\section*{Initial growth rate of an avalanche just above breakdown}

\subsection*{Statement}

Let electrons and holes have the same ionisation coefficient $a$ and drift with the same speed $v$ through a uniform multiplication region of width $W$. The region breaks down at $aW=1$. Above breakdown, where
\begin{equation}
\delta = aW-1>0 ,
\end{equation}
the mean number $N(t)$ of carriers in the region grows as $\exp(gt)$, in the sense that there are positive constants $c_1$ and $c_2$, set by the initial state, with
\begin{equation}\label{eq:growth}
c_1e^{gt}\le N(t)\le c_2e^{gt}\qquad\text{for all } t\ge 0 .
\end{equation}
The rate does not depend on the initial state. It is given in parametric form by
\begin{equation}\label{eq:param}
g=\frac{v}{W}\,k\tan\frac{k}{2},\qquad aW=\frac{k}{\sin k},\qquad 0<k<\pi .
\end{equation}
To first order in the excess $\delta$,
\begin{equation}\label{eq:first}
g\simeq\frac{3\,(aW-1)\,v}{W},
\end{equation}
and the next term multiplies this value by $1-\delta/5$. For every $\delta>0$ the rate lies in the interval
\begin{equation}\label{eq:bounds}
\frac{2\delta v}{W}<g<\frac{3\delta v}{W}.
\end{equation}

\subsection*{Premises}

The results hold under the following premises.

\begin{enumerate}
\item The region occupies $0\le x\le W$. Its electric field is uniform and constant in time. The space charge of the carriers and any fall of the voltage across the diode are left out; this premise defines the initial stage of the avalanche.
\item Electrons move towards $+x$ and holes towards $-x$, both with the constant speed $v$. There is no diffusion, trapping or recombination.
\item A carrier of either kind that travels a distance $dx$ creates an electron--hole pair at its own position with probability $a\,dx$, independently of its history and of the other carriers, and continues on its way. There is no other generation after $t=0$.
\item Electrons leave at $x=W$ and holes at $x=0$. No carriers enter through either edge after $t=0$.
\item The densities $n(x,t)$ of electrons and $p(x,t)$ of holes are numbers per unit length, averaged over the random ionisation events. Their initial values $n_0$ and $p_0$ are non-negative, continuously differentiable, zero near both edges, and not both identically zero.
\end{enumerate}

The carrier number counts both kinds:
\begin{equation}
N(t)=\int_0^W (n+p)\,dx .
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: transport equations.}
By premises 2 and 3 each carrier creates pairs at the rate $av$. Every pair adds one electron and one hole, so both densities have the source $av(n+p)$. The particle fluxes are $vn$ and $-vp$, and the continuity equations are
\begin{equation}
\frac{\partial n}{\partial t}+v\frac{\partial n}{\partial x}=av\,(n+p),\qquad
\frac{\partial p}{\partial t}-v\frac{\partial p}{\partial x}=av\,(n+p).
\end{equation}
Introduce the transit time $\tau=W/v$ and the dimensionless quantities
\begin{equation}
\xi=\frac{x}{W},\qquad \theta=\frac{t}{\tau},\qquad A=aW,\qquad s=g\tau .
\end{equation}
With a prime for $\partial/\partial\xi$ the equations become
\begin{equation}\label{eq:pde}
\frac{\partial n}{\partial\theta}=-n'+A(n+p),\qquad
\frac{\partial p}{\partial\theta}=p'+A(n+p).
\end{equation}
By premise 4 each density vanishes at the edge from which its carriers move away:
\begin{equation}\label{eq:bc}
n=0\ \text{ at }\xi=0,\qquad p=0\ \text{ at }\xi=1 .
\end{equation}

\paragraph{Step 2: the breakdown condition.}
Breakdown is defined as the point at which the steady multiplication factor diverges. To find that factor, replace the first boundary condition, for this step, by a steady injected density $n(0)=n_{\mathrm{in}}$. The stationary form of \eqref{eq:pde} is $n'=A(n+p)=-p'$. Hence $n+p$ is constant, and it equals $n(1)$ because $p(1)=0$. Integration of the electron equation across the region gives $n(1)-n_{\mathrm{in}}=A\,n(1)$, so the ratio of outgoing to incoming electron flux is
\begin{equation}
M=\frac{n(1)}{n_{\mathrm{in}}}=\frac{1}{1-A}\qquad (A<1).
\end{equation}
It diverges as $A\to1$. From here on $A=1+\delta>1$ and the conditions \eqref{eq:bc} apply.

\paragraph{Step 3: a mode that grows without changing shape.}
Seek a solution in which $n$ and $p$ are proportional to $f(\xi)e^{s\theta}$ and $h(\xi)e^{s\theta}$, with $f$ and $h$ positive inside the region. Substitution in \eqref{eq:pde} gives
\begin{equation}\label{eq:mode}
f'=(A-s)f+Ah,\qquad h'=-Af-(A-s)h ,
\end{equation}
with $f(0)=0$ and $h(1)=0$. Differentiate the first equation and insert both. The terms in $h$ cancel, leaving
\begin{equation}\label{eq:k}
f''=-k^2f,\qquad k^2=A^2-(A-s)^2 .
\end{equation}
Take $0<k<\pi$. The solution with $f(0)=0$ is then, up to a factor, $f=\sin k\xi$, which is positive for $0<\xi\le1$. The first of equations \eqref{eq:mode} yields the hole profile,
\begin{equation}\label{eq:h}
h=\frac{k\cos k\xi-(A-s)\sin k\xi}{A},
\end{equation}
and $h(1)=0$ requires
\begin{equation}\label{eq:cot}
A-s=k\cot k .
\end{equation}
Inserting this in \eqref{eq:k} gives $A^2=k^2(1+\cot^2k)=k^2/\sin^2k$. Since $A$ and $\sin k$ are positive,
\begin{equation}\label{eq:As}
A=\frac{k}{\sin k},\qquad
s=A-k\cot k=\frac{k(1-\cos k)}{\sin k}=k\tan\frac{k}{2}.
\end{equation}
These are the relations \eqref{eq:param}. With them \eqref{eq:h} reduces to $\sin k\cos k\xi-\cos k\sin k\xi$, so the two profiles are mirror images:
\begin{equation}\label{eq:profiles}
f(\xi)=\sin k\xi,\qquad h(\xi)=\sin k(1-\xi).
\end{equation}

The derivative of $k/\sin k$ has the sign of $\sin k-k\cos k$. This expression vanishes at $k=0$ and has the derivative $k\sin k>0$, so it is positive on $0<k<\pi$. Thus $k/\sin k$ rises strictly from $1$ to infinity on that interval. Each $A>1$ therefore determines one value of $k$, and with it one rate $s>0$.

\paragraph{Step 4: the mode sets the growth for every initial state.}
First, the evolution preserves the sign of the densities. Integration of \eqref{eq:pde} along the carrier paths, with \eqref{eq:bc}, gives
\begin{equation}
\begin{aligned}
n(\xi,\theta)&=n_0(\xi-\theta)+A\int_0^{\min(\theta,\,\xi)}(n+p)(\xi-\sigma,\theta-\sigma)\,d\sigma ,\\
p(\xi,\theta)&=p_0(\xi+\theta)+A\int_0^{\min(\theta,\,1-\xi)}(n+p)(\xi+\sigma,\theta-\sigma)\,d\sigma ,
\end{aligned}
\end{equation}
where $n_0$ and $p_0$ are set to zero outside $[0,1]$. Repeated substitution produces a series for each density. If $B$ bounds the initial densities, induction bounds the $m$th term by $2^m(A\theta)^mB/m!$, so the series converges. The same estimate, applied to the difference of two bounded solutions, shows that the solution is unique. For non-negative initial densities every term is non-negative, and so is the sum.

The profiles \eqref{eq:profiles} are positive inside the region, and the initial densities are bounded and vanish near the edges. There is therefore a constant $C$ with $n_0\le Cf$ and $p_0\le Ch$. By linearity the pair $Cfe^{s\theta}-n$, $Che^{s\theta}-p$ solves \eqref{eq:pde} and \eqref{eq:bc}. It starts non-negative and so stays non-negative. Integration over the region gives the upper bound
\begin{equation}\label{eq:upper}
N\le CWe^{s\theta}\int_0^1(f+h)\,d\xi=CW\,\frac{2(1-\cos k)}{k}\,e^{s\theta}.
\end{equation}

For the lower bound, weight each electron with $h$ and each hole with $f$:
\begin{equation}
Q(\theta)=W\int_0^1(hn+fp)\,d\xi .
\end{equation}
Differentiate, use \eqref{eq:pde} and integrate by parts:
\begin{equation}
\frac{1}{W}\frac{dQ}{d\theta}=\bigl[fp-hn\bigr]_0^1
+\int_0^1\Bigl\{\bigl[h'+A(f+h)\bigr]n+\bigl[-f'+A(f+h)\bigr]p\Bigr\}\,d\xi .
\end{equation}
The boundary term vanishes, because $f$ and $n$ are zero at $\xi=0$, while $h$ and $p$ are zero at $\xi=1$. By \eqref{eq:mode} the two square brackets in the integral equal $sh$ and $sf$. Hence $dQ/d\theta=sQ$. Since $0\le f\le1$ and $0\le h\le1$, and the densities are non-negative,
\begin{equation}\label{eq:lower}
N\ge Q(\theta)=Q(0)\,e^{s\theta},
\end{equation}
with $Q(0)>0$ by premise 5. As $s\theta=gt$, the inequalities \eqref{eq:upper} and \eqref{eq:lower} prove \eqref{eq:growth}. In particular $t^{-1}\ln N(t)$ tends to $g$ at long times within the model.

\paragraph{Step 5: expansion above breakdown.}
The limit $\delta\to0$ corresponds to $k\to0$. The Taylor series of \eqref{eq:As} are
\begin{equation}
\delta=\frac{k^2}{6}+\frac{7k^4}{360}+O(k^6),\qquad
s=\frac{k^2}{2}+\frac{k^4}{24}+O(k^6).
\end{equation}
The first is a power series in $k^2$ with a non-zero linear coefficient, so it can be inverted:
\begin{equation}
k^2=6\delta-\frac{7}{60}(6\delta)^2+O(\delta^3)=6\delta-\frac{21}{5}\delta^2+O(\delta^3).
\end{equation}
Substitution in the second gives $s=3\delta-\tfrac{21}{10}\delta^2+\tfrac32\delta^2+O(\delta^3)$, that is,
\begin{equation}\label{eq:second}
g=\frac{3\delta v}{W}\left[1-\frac{\delta}{5}+O(\delta^2)\right].
\end{equation}
The leading term is \eqref{eq:first}.

\paragraph{Step 6: meaning of the factor 3, and the bounds.}
An electron at $\xi$ has the fraction $1-\xi$ of the width still to cross, and a hole has the fraction $\xi$. The sum of these remaining paths, in units of $W$, is
\begin{equation}
D=W\int_0^1\bigl[(1-\xi)\,n+\xi\,p\bigr]\,d\xi .
\end{equation}
Use \eqref{eq:pde} and integrate by parts as in Step 4. The boundary terms vanish again, the drift terms contribute $-N$, and the source terms contribute $AN$ because the two weights add up to one. Thus
\begin{equation}
\frac{dD}{d\theta}=(A-1)N=\delta N .
\end{equation}
In the mode of Step 3, $D$ grows as $e^{s\theta}$, so $sD=\delta N$. With $\ell=D/N$, the mean remaining path of a carrier is $\ell W$, and
\begin{equation}\label{eq:ell}
g=\frac{\delta v}{\ell W},\qquad
\ell=\frac{\int_0^1(1-\xi)\sin k\xi\,d\xi}{\int_0^1\sin k\xi\,d\xi}
=\frac{k-\sin k}{k(1-\cos k)} ,
\end{equation}
where the mirror symmetry makes the electron and hole contributions equal. As $k\to0$ the electron profile becomes proportional to $\xi$, a triangle that peaks at the exit. Its centroid lies at $\xi=2/3$, so $\ell\to1/3$. The factor 3 in \eqref{eq:first} is the reciprocal of this fraction.

To bound $\ell$, put $r(\xi)=\sin(k\xi)/\xi$, which decreases strictly on $0<\xi\le1$ by the monotonicity shown in Step 3. Because $\int_0^1(\tfrac23-\xi)\,\xi\,d\xi=0$,
\begin{equation}
\Bigl(\ell-\frac13\Bigr)\int_0^1 f\,d\xi
=\int_0^1\Bigl(\frac23-\xi\Bigr)\,\xi\,\bigl[r(\xi)-r(\tfrac23)\bigr]\,d\xi>0 ,
\end{equation}
since the first and last factors of the integrand have the same sign. Likewise, the identity $f-h=2\cos(k/2)\sin k(\xi-\tfrac12)$ and the mirror symmetry give
\begin{equation}
\Bigl(\frac12-\ell\Bigr)\int_0^1 f\,d\xi
=\cos\frac{k}{2}\int_0^1\Bigl(\xi-\frac12\Bigr)\sin\Bigl[k\Bigl(\xi-\frac12\Bigr)\Bigr]\,d\xi>0 .
\end{equation}
Hence $1/3<\ell<1/2$, and \eqref{eq:ell} turns this into \eqref{eq:bounds}. This completes the proof.

\subsection*{Numerical illustration}

Take a silicon multiplication region of width $W=0.5\,\mu\mathrm{m}$, biased so that $aW=1.05$. Model it by the premises above, with equal ionisation coefficients and an assumed common speed $v=0.1\,\mu\mathrm{m/ps}$. The results below belong to this model.

The ionisation coefficient is $a=2.10\,\mu\mathrm{m}^{-1}$, the excess is $\delta=0.05$, and the transit time is $\tau=5$~ps. The first-order formula \eqref{eq:first} gives
\begin{equation}
g\simeq\frac{3\delta}{\tau}=30.00\ \mathrm{ns}^{-1},
\end{equation}
which corresponds to growth by a factor $e$ in 33.3~ps. The correction in \eqref{eq:second} lowers the rate to $29.70\ \mathrm{ns}^{-1}$.

Solving \eqref{eq:param} without expansion gives $k=0.5384$ and
\begin{equation}
g=29.71\ \mathrm{ns}^{-1}.
\end{equation}
The first-order value is higher by 0.98 per cent, as the upper bound in \eqref{eq:bounds} requires, and this excess is close to $\delta/5$. In the growing mode the mean remaining path of a carrier is $\ell W=168$~nm. The carrier number in that mode doubles every $g^{-1}\ln(2)=23.3$~ps and rises by a factor of 1000 in 233~ps, which is 46.5 transit times.

The product $aW$ runs in the figure from just above breakdown to 3, with $W=0.5\,\mu\mathrm{m}$ and $v=0.1\,\mu\mathrm{m/ps}$ held fixed, and the exact rate \eqref{eq:param} is plotted together with its approximations. The exact curve starts along the first-order line $3\delta v/W$ and bends below it as the excess grows, but stays above $2\delta v/W$, as \eqref{eq:bounds} requires. The second-order form \eqref{eq:second} follows the exact rate further than the first-order line does, but underestimates it at large excess and falls below the lower bound for $\delta>5/3$.

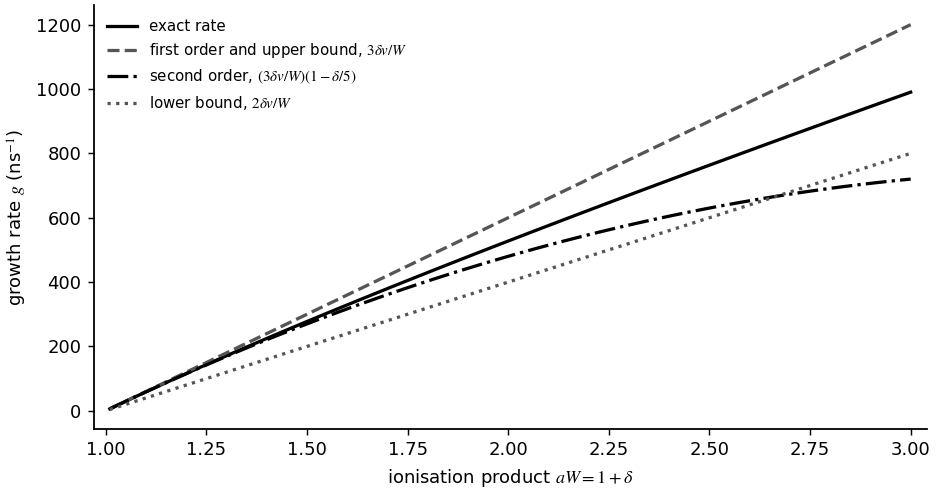

